# Herzberg–Teller intensity of d–d bands and the coth law

**Premises and conventions.**

- The centre has inversion symmetry at its equilibrium geometry. The initial term $\mathrm i$ and the final term $\mathrm f$ are even (g) and have the same spin. Term $\mathrm i$ is orbitally nondegenerate. Spin–orbit coupling is omitted, so spin is a spectator.
- States are Born–Oppenheimer products, or sums of such products within a degenerate term. Transitions are electric-dipole, with operator $\boldsymbol\mu$.
- The gap between the terms is much larger than $k_BT$, and the whole population is taken to be in $\mathrm i$. The vibrations of $\mathrm i$ are harmonic and in thermal equilibrium.
- A mode of angular frequency $\omega$ and mass-weighted coordinate $Q$ is described by $q=\sqrt{2\omega/\hbar}\,Q=a+a^\dagger$, with $[a,a^\dagger]=1$. The transition moment is kept to first order in the displacements.
- The dipole strength $D$ of a line is its squared transition moment, summed over the three Cartesian components and weighted by the population of the starting level.

In SI units a line of photon energy $E$ has the oscillator strength

$$f=CED,\qquad C=\frac{2m_e}{3\hbar^2e^2}.\tag{1}$$

For a band, $D$ and $f$ are each summed over all lines.

## Problem 1. The borrowed transition moment

Show that the transition is forbidden at the equilibrium geometry. Find the transition moment to first order in one odd coordinate $q$.

**Solution.** $\boldsymbol\mu$ is odd and both states are even, so $\langle\mathrm f|\boldsymbol\mu|\mathrm i\rangle=0$ (Laporte rule). An even displacement preserves the inversion centre and leaves the moment zero.

For an odd mode write the electronic Hamiltonian as $H_0+Vq$. Inversion of electrons and nuclei together leaves it unchanged and sends $q\to-q$. Hence $V$ is odd in the electron coordinates. It has no matrix elements between g states and mixes each of them with odd states $u$.

For $t=\mathrm i,\mathrm f$ and $|q\langle u|V|t\rangle|\ll|E_t-E_u|$, first-order perturbation theory gives

$$|t(q)\rangle=|t\rangle+q\sum_u|u\rangle\frac{\langle u|V|t\rangle}{E_t-E_u}.$$

Insert both states into the dipole matrix element and keep the linear terms:

$$\boldsymbol\mu_{\mathrm{fi}}(q)=\mathbf m\,q,\qquad
\mathbf m=\sum_u\left[\frac{\langle\mathrm f|\boldsymbol\mu|u\rangle\langle u|V|\mathrm i\rangle}{E_{\mathrm i}-E_u}+\frac{\langle\mathrm f|V|u\rangle\langle u|\boldsymbol\mu|\mathrm i\rangle}{E_{\mathrm f}-E_u}\right].\tag{2}$$

This is the Herzberg–Teller moment. It is borrowed from the parity-allowed transitions $\mathrm i\to u$ and $\mathrm f\to u$.

## Problem 2. Which modes enable the transition?

(a) Find the symmetry condition for $\mathbf m\neq0$, for a group with real irreducible representations. (b) Apply it to $A_{2g}\to T_{2g}$ in a regular octahedron $\mathrm{ML}_6$.

**Solution.** (a) The operator $\sum_u|u\rangle\langle u|/(E_t-E_u)$ runs over complete multiplets, so it is totally symmetric. $V$ transforms like the mode, as $\Gamma_{\rm vib}$. Both terms of (2) therefore vanish unless $\Gamma_{\mathrm f}\otimes\Gamma_\mu\otimes\Gamma_{\rm vib}\otimes\Gamma_{\mathrm i}$ contains the totally symmetric representation. A product of two real irreducible representations contains it if and only if the two are equal. The necessary condition is thus

$$\Gamma_{\rm vib}\subset\Gamma_{\mathrm i}\otimes\Gamma_\mu\otimes\Gamma_{\mathrm f}.\tag{3}$$

(b) Use the characters of the rotation group $O$ and add the parity separately. In $O_h$ the dipole transforms as $T_{1u}$.

| | $C_1$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

A representation with characters $\chi$ contains $\Gamma$ with multiplicity $\frac1{24}\sum_K g_K\chi_\Gamma(K)\chi(K)$, where $g_K$ is the size of class $K$. The triple product is odd and has characters $(9,0,1,1,1)$, so

$$A_{2g}\otimes T_{1u}\otimes T_{2g}=A_{1u}\oplus E_u\oplus T_{1u}\oplus T_{2u}.$$

In an odd displacement, opposite ligands move by the same vector. The three ligand pairs are permuted with characters $(3,0,3,1,1)$. Multiplication by the vector characters of $T_1$ gives $(9,0,-3,1,-1)$, which reduces to $2T_{1u}\oplus T_{2u}$. The motion of the metal adds one $T_{1u}$, and removal of the overall translation subtracts one.

The odd vibrations are therefore two $t_{1u}$ modes and one $t_{2u}$ mode, each threefold degenerate. All three satisfy (3).

## Problem 3. False origins and their weights

Take one odd coordinate with the same harmonic potential in both terms. Let $E_0$ be the energy between the two vibrational ground levels. Find the lines, their dipole strengths at temperature $T$, and the sum.

**Solution.** The nonzero matrix elements of $q=a+a^\dagger$ are

$$\langle n+1|q|n\rangle=\sqrt{n+1},\qquad\langle n-1|q|n\rangle=\sqrt n.$$

Since $\langle n|q|n\rangle=0$, no line lies at the true origin $E_0$. Two *false origins* appear, at $E_0\pm\hbar\omega$.

Put $x=\hbar\omega/2k_BT$ and $z=e^{-2x}$. Level $n$ has the population $p_n=(1-z)z^n$, and

$$\bar n=\sum_{n=0}^\infty np_n=\frac z{1-z}.$$

Weighting the squared matrix elements with $p_n$ gives

$$D_+=|\mathbf m|^2(\bar n+1),\qquad D_-=|\mathbf m|^2\,\bar n,\qquad\frac{D_-}{D_+}=e^{-\hbar\omega/k_BT}.\tag{4}$$

The upper line creates a quantum and survives at $T=0$. The lower, hot line removes a quantum and vanishes at $T=0$. Because

$$\langle q^2\rangle_T=2\bar n+1=\frac{1+z}{1-z}=\coth x,$$

their sum is

$$D(T)=|\mathbf m|^2\coth\frac{\hbar\omega}{2k_BT}.\tag{5}$$

The strength is proportional to the mean square odd displacement. At $T=0$ it comes from zero-point motion.

## Problem 4. Several modes and a distorted final term

Let the odd modes $j$ have degenerate components $s$, and let the final term have orbital components $r$. Find the total dipole strength for arbitrary potentials in the final term.

**Solution.** By (2), the moment to component $r$ is

$$\boldsymbol\mu_r(q)=\sum_{j,s}\mathbf m_{r,js}\,q_{js}.$$

The final vibronic states form a complete set in the space of the components $r$ and all vibrational functions. Summing over them from an initial vibrational state $|\phi\rangle$ gives, by closure, $\sum_r\langle\phi|\,|\boldsymbol\mu_r(q)|^2|\phi\rangle$.

In the thermal state of $\mathrm i$, different normal coordinates are independent and have zero mean. The cross terms drop out:

$$\langle q_{js}q_{j's'}\rangle_T=\delta_{jj'}\delta_{ss'}\coth x_j,\qquad x_j=\frac{\hbar\omega_j}{2k_BT}.$$

Hence

$$D(T)=\sum_jD_j\coth x_j,\qquad D_j=\sum_{r,s}|\mathbf m_{r,js}|^2.\tag{6}$$

The final-state potentials have cancelled. A displacement, a change of frequency or Jahn–Teller coupling within $\mathrm f$ redistributes the dipole strength and leaves its total unchanged. The frequencies in (6) are those of the initial term.

## Problem 5. From dipole strength to oscillator strength

Now give all components of $\mathrm f$ the same potential. Keep the odd modes as in $\mathrm i$, and displace one totally symmetric mode of frequency $\Omega$ with Huang–Rhys factor $S$. Find $f(T)$, obtain the coth law, and bound its error within this model.

**Solution.** With ladder operator $b$ for the symmetric mode, its Hamiltonians in the two terms are

$$H_{\mathrm i}=\hbar\Omega\,b^\dagger b,\qquad H_{\mathrm f}=E_0+\hbar\Omega\,(b^\dagger-\sqrt S)(b-\sqrt S).$$

The vibrational functions factorise, so each false origin carries a progression in this mode. From level $l$, the Franck–Condon factors $|\langle l'|l\rangle|^2$ add up to 1 by closure. Their mean transition energy is

$$\sum_{l'}|\langle l'|l\rangle|^2(E_{l'}-E_l)=\langle l|H_{\mathrm f}-H_{\mathrm i}|l\rangle=E_0+S\hbar\Omega\equiv E_v,$$

because $\langle l|b+b^\dagger|l\rangle=0$. This is the vertical energy, and it is independent of $l$.

Mode $j$ thus gives two progressions, centred at $E_v\pm\hbar\omega_j$ and weighted as in (4). By (1),

$$f(T)=C\sum_jD_j\left[(E_v+\hbar\omega_j)(\bar n_j+1)+(E_v-\hbar\omega_j)\bar n_j\right]
=C\sum_jD_j\left[E_v\coth x_j+\hbar\omega_j\right].\tag{7}$$

Define $\epsilon_j=\hbar\omega_j/E_v$ and $f_j(0)=CD_j(E_v+\hbar\omega_j)$. Then

$$f(T)=\sum_jf_j(0)\,\frac{\coth x_j+\epsilon_j}{1+\epsilon_j}.$$

For $\epsilon_j\ll1$ this becomes the **coth law**,

$$f(T)\simeq f_c(T)=\sum_jf_j(0)\coth\frac{\hbar\omega_j}{2k_BT},\tag{8}$$

and for a single enabling mode

$$\boxed{f(T)\simeq f(0)\coth\frac{\hbar\omega}{2k_BT}}$$

The difference between (8) and (7) is

$$f_c-f=\sum_jf_j(0)\,\frac{\epsilon_j(\coth x_j-1)}{1+\epsilon_j}.$$

Each term lies between 0 and $\epsilon_jf_j(0)\coth x_j$, so at every temperature of the model

$$0\le\frac{f_c-f}{f_c}<\max_j\epsilon_j.\tag{9}$$

## Problem 6. Reading the temperature dependence

(a) Find the limits of the single-mode law and solve it for $\hbar\omega$. (b) Find the band centroid $\bar E$, weighted by dipole strength, in the model of Problem 5.

**Solution.** (a) Let $\rho=f_c(T)/f(0)=\coth x$. Expansion in $z$ at low temperature and in $x$ at high temperature gives

$$\rho\simeq1+2e^{-\hbar\omega/k_BT}\quad(k_BT\ll\hbar\omega),$$

$$\rho\simeq\frac{2k_BT}{\hbar\omega}+\frac{\hbar\omega}{6k_BT}\quad(k_BT\gg\hbar\omega).$$

The intensity starts on a plateau and becomes linear in $T$. From $\rho=(1+z)/(1-z)$ follows $z=(\rho-1)/(\rho+1)$, so

$$\hbar\omega=k_BT\ln\frac{\rho+1}{\rho-1}.\tag{10}$$

With several modes, $\rho$ is a weighted mean of the $\coth x_j$. Since $\coth$ is monotonic, (10) then returns an effective quantum $\hbar\omega_{\rm eff}$ between the smallest and the largest $\hbar\omega_j$.

(b) By (1), $\bar E=f/(CD)$. Dividing (7) by $C$ times (6) gives

$$\bar E=E_v+\frac{\sum_jD_j\hbar\omega_j}{\sum_jD_j\coth x_j}.\tag{11}$$

For one mode, $\bar E=E_v+\hbar\omega\tanh x$. Heating increases the denominator in (11), so the centroid moves down towards $E_v$ although the potentials are fixed.

## Problem 7. The $^4T_{2g}$ band of Cr³⁺ in K₂NaCrF₆

Model the chromium site as an isolated regular $\mathrm{CrF_6^{3-}}$ octahedron with the potentials of Problem 5. The transition is $^4A_{2g}(t_{2g}^3)\to{}^4T_{2g}(t_{2g}^2e_g)$. Let the intensity come from one odd charge-transfer term $u$ that mixes into the final term, and set its mixing into the ground term to zero.

The following values are assumed, so the results are those of the model. Energies are measured from the ground term and quoted as wavenumbers.

- Vertical energy $E_v$: 16000 cm⁻¹.
- Charge-transfer energy $E_u$: 40000 cm⁻¹, with oscillator strength $f_u$ = 0.3.
- Vibrational quanta of $t_{2u}$, $t_{1u}(a)$ and $t_{1u}(b)$: 200, 330 and 550 cm⁻¹.
- Couplings $v_j$, in the same order: 300, 400 and 500 cm⁻¹. They are defined by $v_j^2=\frac13\sum_{r,s,\alpha}|\langle\mathrm f_r|V_{js}|u_\alpha\rangle|^2$, where $\alpha$ labels the components of $u$.

(a) Identify the symmetry of $u$ and find each $f_j(0)$. (b) Follow the intensity and the centroid up to 400 K. (c) Decide whether one effective mode reproduces the coth sum.

**Solution.** (a) A term reached from $^4A_{2g}$ by a dipole transition is a quartet of symmetry $A_{2g}\otimes T_{1u}=T_{2u}$. The product $T_{2g}\otimes T_{2u}$ has the characters $(9,0,1,1,1)$ of Problem 2. All three odd modes can therefore mix $^4T_{2u}$ into $^4T_{2g}$.

Choose the components of $u$ so that $\langle u_\alpha|\mu_\beta|\mathrm i\rangle=d\,\delta_{\alpha\beta}$. Then $D_u=3|d|^2=f_u/(CE_u)$. The second term of (2), squared and summed as in (6), gives

$$D_j=D_u\left(\frac{v_j}{E_u-E_v}\right)^2,\qquad
f_j(0)=f_u\,\frac{E_v+\hbar\omega_j}{E_u}\left(\frac{v_j}{E_u-E_v}\right)^2.$$

Each mode has its cold false origin one quantum above $E_0$ and its hot false origin one quantum below. Their ratio follows from (4).

| Mode | Quantum (cm⁻¹) | $f_j(0)$ | $D_-/D_+$ at 300 K | $\coth x_j$ at 300 K |
|---|---|---|---|---|
| $t_{2u}$ | 200 | 1.90 × 10⁻⁵ | 0.383 | 2.24 |
| $t_{1u}(a)$ | 330 | 3.40 × 10⁻⁵ | 0.205 | 1.52 |
| $t_{1u}(b)$ | 550 | 5.39 × 10⁻⁵ | 0.0715 | 1.15 |

The total at $T=0$ is $f(0)$ = 1.07 × 10⁻⁴.

The mean squared admixture of $u$ in the final term, averaged over $r$, is $\sum_jv_j^2\coth x_j/(E_u-E_v)^2$. At 400 K it equals 0.0015. This is below one percent and meets the weak-mixing premise of Problem 1.

(b) Equations (7), (8), (11) and (10) give:

| $T$ (K) | $f(T)$ | $f(T)/f(0)$ | $f_c(T)/f(0)$ | $\bar E-E_v$ (cm⁻¹) | $\hbar\omega_{\rm eff}$ (cm⁻¹) |
|---|---|---|---|---|---|
| 0 | 1.07 × 10⁻⁴ | 1 | 1 | 417 | – |
| 100 | 1.10 × 10⁻⁴ | 1.027 | 1.027 | 405 | 300 |
| 200 | 1.27 × 10⁻⁴ | 1.192 | 1.195 | 348 | 336 |
| 300 | 1.55 × 10⁻⁴ | 1.454 | 1.463 | 284 | 349 |
| 400 | 1.88 × 10⁻⁴ | 1.763 | 1.779 | 234 | 354 |

Between 0 and 300 K the oscillator strength grows by 45 %, and the centroid falls by 132 cm⁻¹. At 300 K the relative error $(f_c-f)/f_c$ of the coth law is 0.59 %, within the bound of 3.4 % set by (9).

(c) A single mode would give the same $\hbar\omega_{\rm eff}$ at all temperatures. Here it rises from 300 cm⁻¹ at 100 K to 354 cm⁻¹ at 400 K, so no single coth term reproduces the sum.

The modes gain intensity at different rates, and the softest has the largest factor $\coth x_j$. The share of the $t_{2u}$ mode in $f_c$ grows from 18 % at $T=0$ to 27 % at 300 K. The $^4T_{2g}$ band of the model follows the sum (8) with three terms, one for each odd vibration of the octahedron.

The plot below shows the full result (7) and the coth sum (8), both divided by $f(0)$, together with the factors $\coth x_j$ for the quanta 200, 330 and 550 cm⁻¹. The softest mode leaves its plateau first and the stiffest last, and the sum, a weighted mean of the three factors, runs between them. The coth sum stays just above the full result, reaching 1.779 against 1.763 at 400 K.

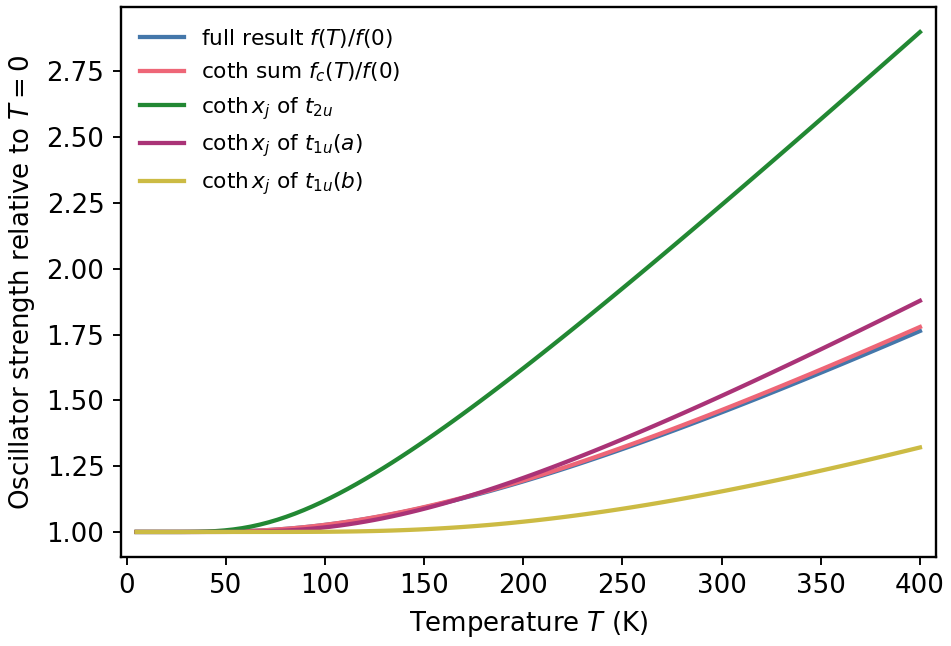

